\section*{Substrate loss and pit depth in oxide desorption: one change at a time}

A GaAs wafer carries a UV-ozone oxide of thickness $h_0=3$~nm, which I remove by heating in the growth chamber. I want to know in which direction, and by how much, the substrate loss and the pit depth move when I change the amount of oxide, the area under attack, the composition of the oxide, the supply of gallium or the temperature. For each change I first reason out the response and then calculate it.

\subsection*{Premises and reference state}

I treat a model of this wafer. Its oxide is a uniform layer of $\mathrm{Ga_2O_3}$, removed to completion by
\begin{equation}
\mathrm{Ga_2O_3}+4\,\mathrm{GaAs}\longrightarrow 3\,\mathrm{Ga_2O}+2\,\mathrm{As_2}.
\label{eq:reaction}
\end{equation}
Both products leave the surface. No gallium evaporates as atoms, no GaAs regrows, and the substrate loses material by no other route. I measure depths downward from the original interface between oxide and substrate, so the GaAs used up in forming the oxide is not counted. For the molar volumes, per mole of formula units, I assume $V_s=27$~cm$^3$/mol for the substrate and $V_o=30$~cm$^3$/mol for the oxide. All numbers below belong to this model.

The factor 4 follows from counting gallium. Each oxygen atom leaves with two gallium atoms, so a formula unit of oxide needs six. It brings two of its own and takes four from the substrate. An area $S$ under an oxide of thickness $h$ holds $Sh/V_o$ moles of oxide and therefore loses $4Sh/V_o$ moles of GaAs. Multiplying by $V_s$ and dividing by $S$, I get the mean thickness consumed,
\begin{equation}
d=4h\,\frac{V_s}{V_o}.
\label{eq:loss}
\end{equation}

Now I confine the attack to pits that cover a fraction $f$ of the area. I take lateral transport to let all of the oxide react with gallium from these pits, while the substrate between them stays at its original level. If $D$ is the depth averaged over the pitted area, the missing volume is both $Sd$ and $fSD$, so
\begin{equation}
D=\frac{d}{f}=\frac{4h}{f}\,\frac{V_s}{V_o}.
\label{eq:depth}
\end{equation}
My reference state has $h=h_0$ and an assumed fraction $f_0=0.3$. It gives $d_0=10.8$~nm, which is 3.6 times the oxide thickness, and $D_0=36$~nm.

\subsection*{What is held fixed}

The atom balance fixes the product $fD$. To predict $D$ I need a further premise about $f$, and I carry two alternatives through the notes.

With a \emph{fixed footprint}, the pits deepen without widening, and $f$ stays at $f_0$.

With \emph{pyramids}, the pits keep their shape and their number. They are identical inverted square pyramids on a square lattice of pitch $L$, with base edges of length $a$ along the lattice axes and apex depth $H=\kappa a$. The cross-section at depth $z$ is $(H-z)^2/\kappa^2$, and each cell of area $L^2$ holds one pit, so
\begin{equation}
dL^2=\int_0^H\frac{(H-z)^2}{\kappa^2}\,\mathrm{d}z=\frac{H^3}{3\kappa^2}.
\label{eq:volume}
\end{equation}
Dividing this volume by the base area $a^2$ gives $D=H/3$. With $f=a^2/L^2$ I find
\begin{equation}
D=\left(\frac{\kappa^2L^2d}{9}\right)^{1/3},\qquad
f=\left(\frac{3d}{\kappa L}\right)^{2/3}.
\label{eq:pyramid}
\end{equation}
These hold while the pits do not overlap, that is, for $d\le\kappa L/3$. I assume $\kappa=0.25$ and choose the pitch that reproduces $f_0$, which is $L_0=789$~nm. The reference pits then have $a=432$~nm and $H=108$~nm.

I describe any change of the loss by the ratio $\lambda=d/d_0$. With subscripts F for the fixed footprint and P for pyramids at pitch $L_0$, equations \eqref{eq:depth} and \eqref{eq:pyramid} give
\begin{equation}
D_{\mathrm F}=D_0\lambda,\qquad
D_{\mathrm P}=D_0\lambda^{1/3},\qquad
f_{\mathrm P}=f_0\lambda^{2/3}.
\label{eq:response}
\end{equation}

\subsection*{Change 1: the amount of oxide}

\emph{Reasoning.} Each formula unit of oxide makes the same demand on the substrate, so twice the thickness must cost twice the GaAs. A fixed footprint puts all of the extra volume into depth. A pyramid shares it among three dimensions and should deepen by the cube root of two. A less dense oxide of the same thickness holds less oxygen and should cost less.

\emph{Calculation.} For an oxide of thickness $h$ and molar volume $V_o'$, equation \eqref{eq:loss} gives
\begin{equation}
\lambda=\frac{h}{h_0}\,\frac{V_o}{V_o'}.
\label{eq:amount}
\end{equation}
At $h=6$~nm and unchanged density, the loss is 21.6~nm. The fixed footprint reaches $D_{\mathrm F}=72$~nm. The pyramids reach $D_{\mathrm P}=45.4$~nm, a rise of 26\%, and spread to $f_{\mathrm P}=0.476$.

At thickness $h_0$ and an assumed larger molar volume $V_o'=36$~cm$^3$/mol, the loss falls by 17\%. If instead a given amount of oxide swells, $h$ and its molar volume grow by the same factor, and the loss does not change.

\subsection*{Change 2: the area under attack}

\emph{Reasoning.} The demand for gallium is set by the oxide, wherever the gallium comes from. Moving the attack must therefore leave $d$ unchanged. Concentrating it should deepen the pits, and sharing it among more pits should make each one shallower.

\emph{Calculation.} If I halve the footprint to $f_0/2$, equation \eqref{eq:depth} doubles the depth to 72~nm. If I halve the pitch of the pyramids, there are four times as many, each with a quarter of the volume. Equation \eqref{eq:pyramid} multiplies their depth by $2^{-2/3}$, giving 22.7~nm, and raises the pitted fraction to 0.476.

Since $f\le1$, equation \eqref{eq:depth} implies $D\ge d$: no redistribution of the attack brings the mean pit depth below $d_0$. The pyramids reach this bound when their bases touch, at $L=3d_0/\kappa=130$~nm. To get below it I have to lower the loss itself.

\subsection*{Change 3: arsenic oxide in the layer}

I replace a mole fraction $x$ of the $\mathrm{Ga_2O_3}$ by $\mathrm{As_2O_3}$, keeping the thickness $h_0$ and assuming the same molar volume $V_o$ for the mixture. I let a fraction $q$ of the arsenic oxide evaporate with its own oxygen, without touching the substrate. The rest follows the net reaction
\begin{equation}
\mathrm{As_2O_3}+6\,\mathrm{GaAs}\longrightarrow 3\,\mathrm{Ga_2O}+4\,\mathrm{As_2}.
\label{eq:arsenic}
\end{equation}

\emph{Reasoning.} A unit of arsenic oxide that reacts needs six gallium atoms and brings none, so it costs two more GaAs than the unit it replaced. A unit that evaporates costs four fewer. The sign should depend on $q$, with the two effects cancelling when one unit evaporates for every two that react.

\emph{Calculation.} The mean number of GaAs units consumed per oxide unit is $4(1-x)+6x(1-q)$. Dividing by 4 gives
\begin{equation}
\lambda=1+\frac{x}{2}\,(1-3q).
\label{eq:composition}
\end{equation}
The response changes sign at $q=1/3$, as predicted. I take $x=1/2$, the composition of a mixture of these two oxides formed from GaAs without loss of either element. For $q=0$ the loss rises by 25\% to 13.5~nm. For $q=1$ it falls by 50\% to 5.40~nm. Thickness and composition together thus leave the sign open until I specify how the arsenic oxide leaves.

\subsection*{Change 4: a dose of gallium}

I return to pure $\mathrm{Ga_2O_3}$ and supply $N$ gallium atoms per unit area, with no arsenic flux. I assume that they react as far as the oxide allows, before reaction \eqref{eq:reaction} begins, by
\begin{equation}
\mathrm{Ga_2O_3}+4\,\mathrm{Ga}\longrightarrow 3\,\mathrm{Ga_2O}.
\label{eq:gallium}
\end{equation}

\emph{Reasoning.} Each supplied atom replaces one that the substrate would have given up. The loss should fall linearly with the dose and vanish at four atoms per oxide unit. The pyramids should lag behind, because a pit with a small part of its former volume still has the cube root of that part as its relative depth.

\emph{Calculation.} With $N_A$ the Avogadro constant, the dose removes $N/(4N_A)$ moles of oxide per unit area. The remainder reacts with the substrate, so
\begin{equation}
d=4h\,\frac{V_s}{V_o}-\frac{NV_s}{N_A}=4h\,\frac{V_s}{V_o}\,(1-s),\qquad
s=\frac{N}{N_*},\qquad N_*=\frac{4N_Ah}{V_o},
\label{eq:dose}
\end{equation}
for $0\le s\le1$. For $h=h_0$ this means $\lambda=1-s$, and the full dose is $N_*=241$ atoms per nm$^2$. It can be written $N_*=N_Ad_0/V_s$, the gallium content of the layer that it saves.

Half the full dose halves $D_{\mathrm F}$ to 18~nm, but lowers $D_{\mathrm P}$ by just 21\%, to 28.6~nm. To halve the depth of the pyramids I need $1-s=1/8$, or $s=7/8$.

A fixed dose also makes the remaining loss more sensitive to the thickness, because the dose cancels part of the demand and none of its variation. For $s<1$, equation \eqref{eq:dose} gives
\begin{equation}
\left(\frac{\partial\ln d}{\partial\ln h}\right)_N=\frac{1}{1-s}.
\label{eq:sensitivity}
\end{equation}
Suppose I apply the full dose for $h_0$ to an oxide that is 3.3~nm thick. The excess oxide draws on the substrate, with $\lambda=(h-h_0)/h_0=0.10$. This leaves $D_{\mathrm F}=3.60$~nm, but $D_{\mathrm P}=16.7$~nm, which is 46\% of the reference depth $D_0$. If the oxide is 2.7~nm thick, the same dose spares the substrate and leaves 24.1 unreacted gallium atoms per nm$^2$ on the surface.

\subsection*{Change 5: the temperature}

\emph{Reasoning.} Equation \eqref{eq:loss} contains no rate. Without supplied gallium, and with the molar volumes and the footprint or pitch held fixed, temperature changes the duration of the process and leaves $d$ and $D$ as they are. If gallium arrives while the substrate is reacting, however, the two sources compete for the same oxide. Heating speeds up a thermally activated substrate reaction while the beam stays constant, so the loss should rise with temperature.

\emph{Calculation.} I take the reference oxide and let reaction \eqref{eq:reaction} proceed at a constant rate that would, by itself, clear the surface in a time
\begin{equation}
\tau(T)=\tau_0\exp\left[\frac{E}{k_B}\left(\frac1T-\frac1{T_0}\right)\right],
\label{eq:time}
\end{equation}
where $k_B$ is the Boltzmann constant. I assume $\tau_0=200$~s at $T_0=850$~K and an activation energy $E=3$~eV. A gallium flux $J$ starts at the same moment, reacts completely by \eqref{eq:gallium}, and is shut off when the oxide is gone. I express it as the GaAs growth rate it could sustain, $r=JV_s/N_A$, so that $J/N_*=r/d_0$. Taking the two removal rates to add, I find the fraction of oxide left at time $t$,
\begin{equation}
u(t)=1-\frac{t}{\tau}-\frac{rt}{d_0}.
\label{eq:left}
\end{equation}
It vanishes at $t_e=\tau/(1+r\tau/d_0)$. The substrate has by then removed the share $t_e/\tau$ of the oxide, so
\begin{equation}
\lambda=\frac{1}{1+r\tau/d_0},\qquad
\frac{\partial\ln d}{\partial T}=(1-\lambda)\,\frac{E}{k_BT^2}.
\label{eq:competition}
\end{equation}
The derivative is zero for $r=0$ and positive for $r>0$, which confirms both predictions.

For $r=0.05$~nm/s the loss at $T_0$ is 5.61~nm, with a slope of 2.3\% per kelvin. It rises to 8.79~nm at 880~K and falls to 2.10~nm at 820~K. This cooling lengthens the removal from 104~s to 174~s, and by \eqref{eq:left} no cooling lengthens it beyond $d_0/r=216$~s. Because $\lambda$ depends on flux and temperature through the product $r\tau$, doubling the flux has the same effect as doubling $\tau$. By \eqref{eq:time} that takes $1/T=1/T_0+(k_B\ln2)/E$, a cooling of 14~K.

\subsection*{The responses side by side}

I collect the changes that alter the loss, with depths and pitted fractions from \eqref{eq:response}. Every row has $f_{\mathrm P}<1$, so the pyramids remain separate.

\begin{center}
\begin{tabular}{lccccc}
\hline
Condition & $\lambda$ & $d$ (nm) & $D_{\mathrm F}$ (nm) & $D_{\mathrm P}$ (nm) & $f_{\mathrm P}$ \\
\hline
Reference & 1 & 10.8 & 36 & 36 & 0.300 \\
Thickness doubled & 2 & 21.6 & 72 & 45.4 & 0.476 \\
Less dense oxide & 0.833 & 9 & 30 & 33.9 & 0.266 \\
$x=1/2$, $q=0$ & 1.25 & 13.5 & 45 & 38.8 & 0.348 \\
$x=1/2$, $q=1$ & 0.500 & 5.40 & 18 & 28.6 & 0.189 \\
Dose $s=1/2$ & 0.500 & 5.40 & 18 & 28.6 & 0.189 \\
Flux at 880 K & 0.814 & 8.79 & 29.3 & 33.6 & 0.261 \\
Flux at 850 K & 0.519 & 5.61 & 18.7 & 28.9 & 0.194 \\
Flux at 820 K & 0.194 & 2.10 & 7.00 & 20.9 & 0.101 \\
\hline
\end{tabular}
\end{center}

For any positive $\lambda\ne1$, the cube root $\lambda^{1/3}$ lies between $\lambda$ and 1. In each of these changes the gallium balance therefore sets the sign of the response of the pit depth, and the pyramids respond less than the fixed footprint because their area takes up the remaining factor $\lambda^{2/3}$.

The mean pit depth $D$ is plotted against $\lambda$ for the fixed footprint, with $f_0=0.3$, and for the pyramids, with $\kappa=0.25$ and $L_0=789$~nm, together with the lower bound $D=d$. Each change in the table moves me along the same two curves, which cross at the reference depth $D_0=36$~nm. Above $\lambda=1$ the pyramids are the shallower pits, but below it they are the deeper ones, and their depth falls steeply only when the loss is almost gone.

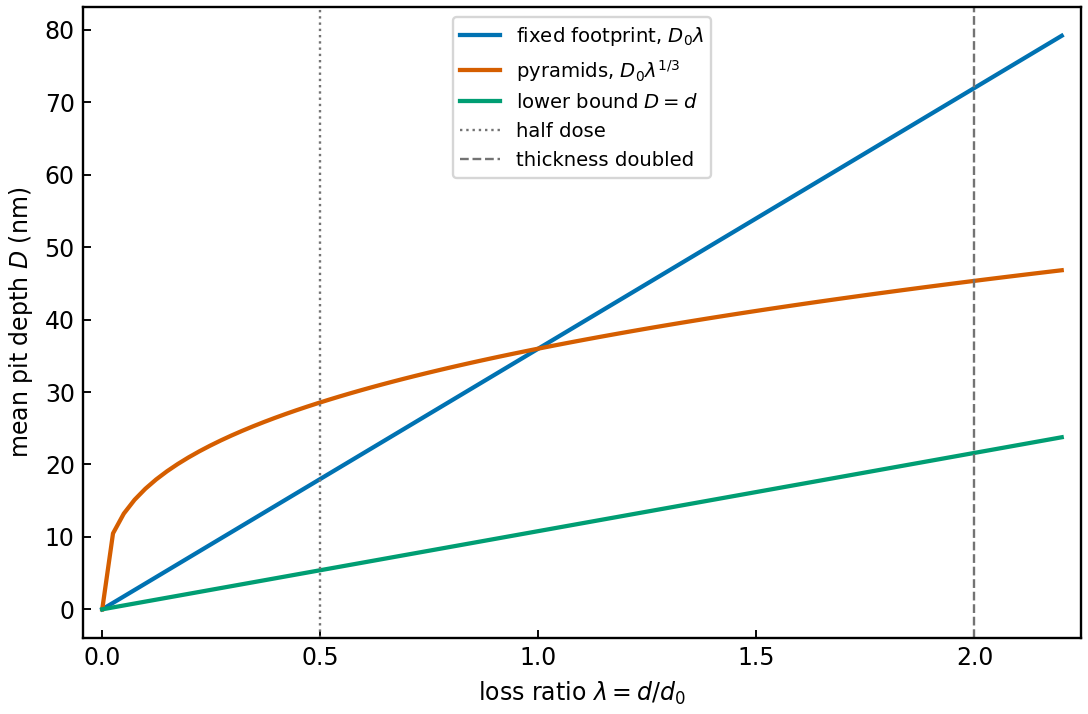

